# A logarithm from an untransformed density

Exact two-component theory replaces a Dirac function, with large part $\psi_L$ and small part $X\psi_L$, by $\phi=(1+X^\dagger X)^{1/2}\psi_L$. With picture change off, $|\phi|^2$ is used as the density. How does the error depend on nuclear radius $r_n$?

## Derivation

Take an s electron at a light nucleus, with incoming momentum zero and $\hbar=m=c=1$. The potential $V(p)=-4\pi Z\alpha/p^2$ is cut off near $p\sim1/r_n$. For $p\gg1$, the first-order response of $X$ changes $X^\dagger X$ by $-V/p$. The free square root is $\sqrt2$ at $p$ and $1$ at zero momentum, so its change is $-V/[(\sqrt2+1)p]$. At the origin this contributes

$$\frac{\delta\phi}{\psi_L}\simeq\int\frac{p^2dp}{2\pi^2}\,\frac{-V}{(\sqrt2+1)p}=\frac{2Z\alpha}{\pi(\sqrt2+1)}\int^{1/r_n}\frac{dp}{p}.$$

Each tenfold shrinkage of the nucleus therefore adds $0.264\ln10\,Z\alpha=0.61\,Z\alpha$ to the relative error of the amplitude. The density is the amplitude squared, so to first order its relative error grows by twice as much, $1.2\,Z\alpha$.

## Test

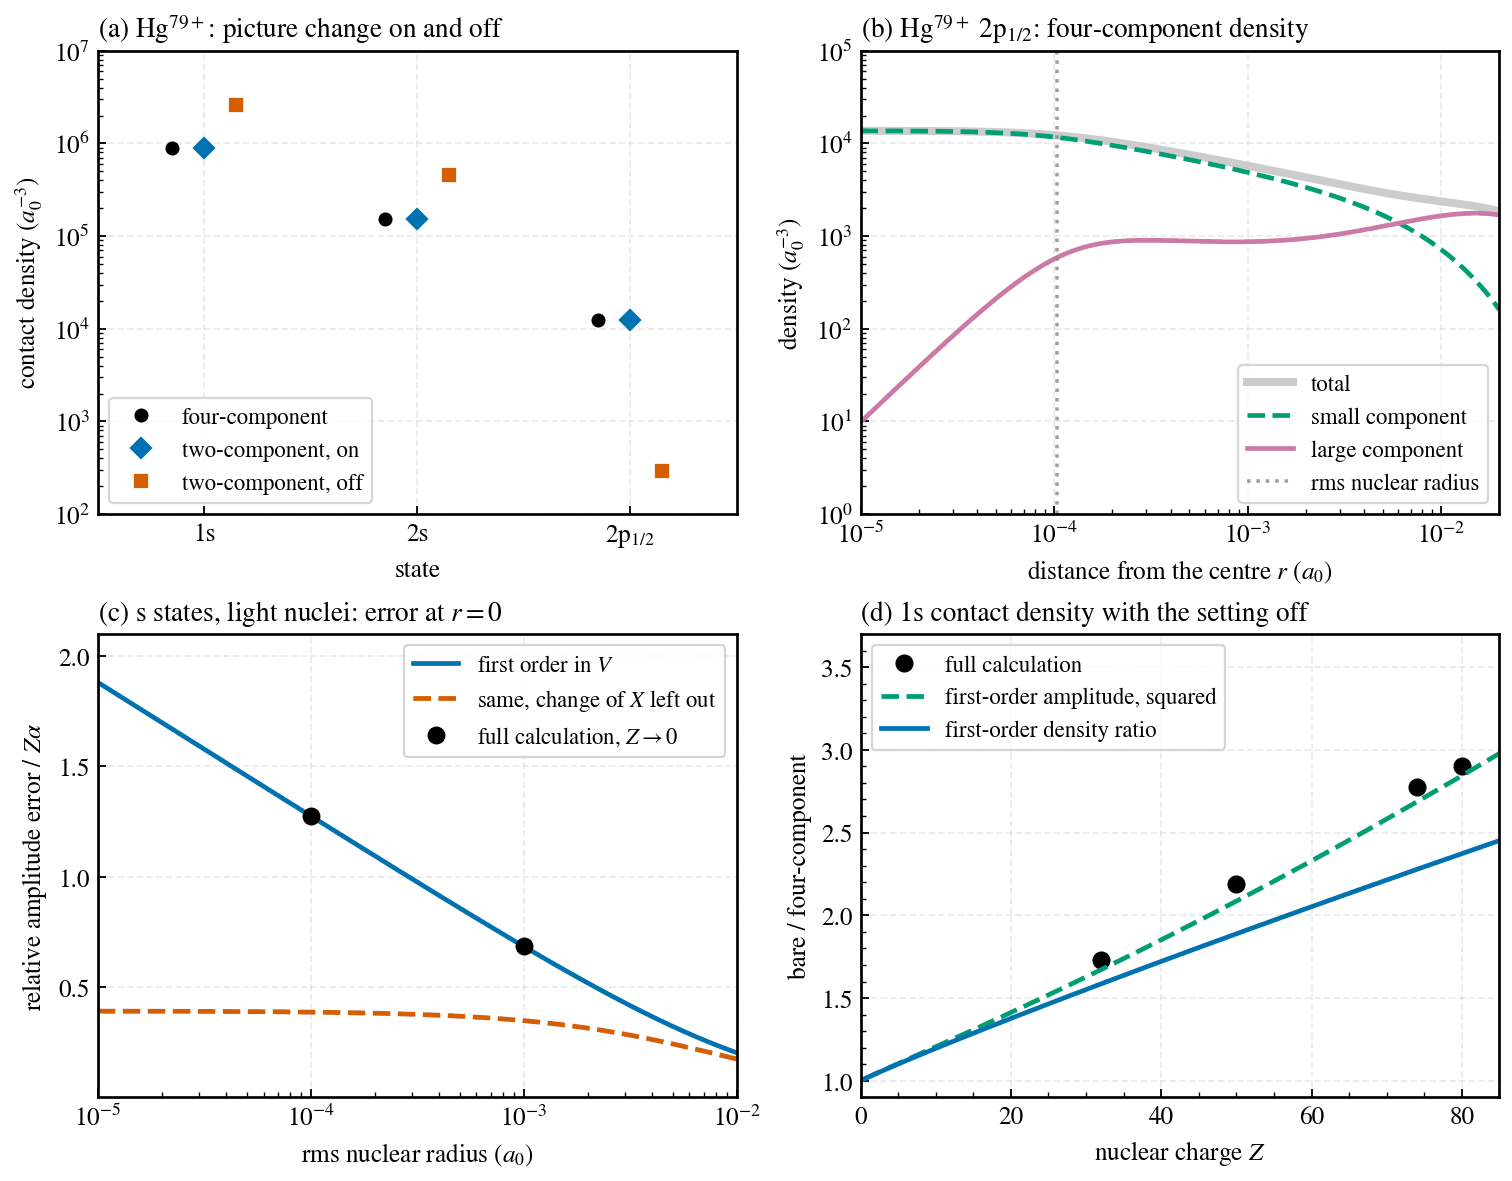

Panel (c) shows the amplitude error divided by $Z\alpha$. Subtract the heights of the black dots, full calculations one decade apart: the difference is 0.59, close to the predicted 0.61. The dashed curve omits the response of $X$ and flattens towards small radii, so the logarithm comes from that response. In the rightmost decade the blue curve is less steep: $r_n$ reaches the reduced Compton wavelength, $0.0073\,a_0$, and the range $1\ll p\ll1/r_n$ disappears.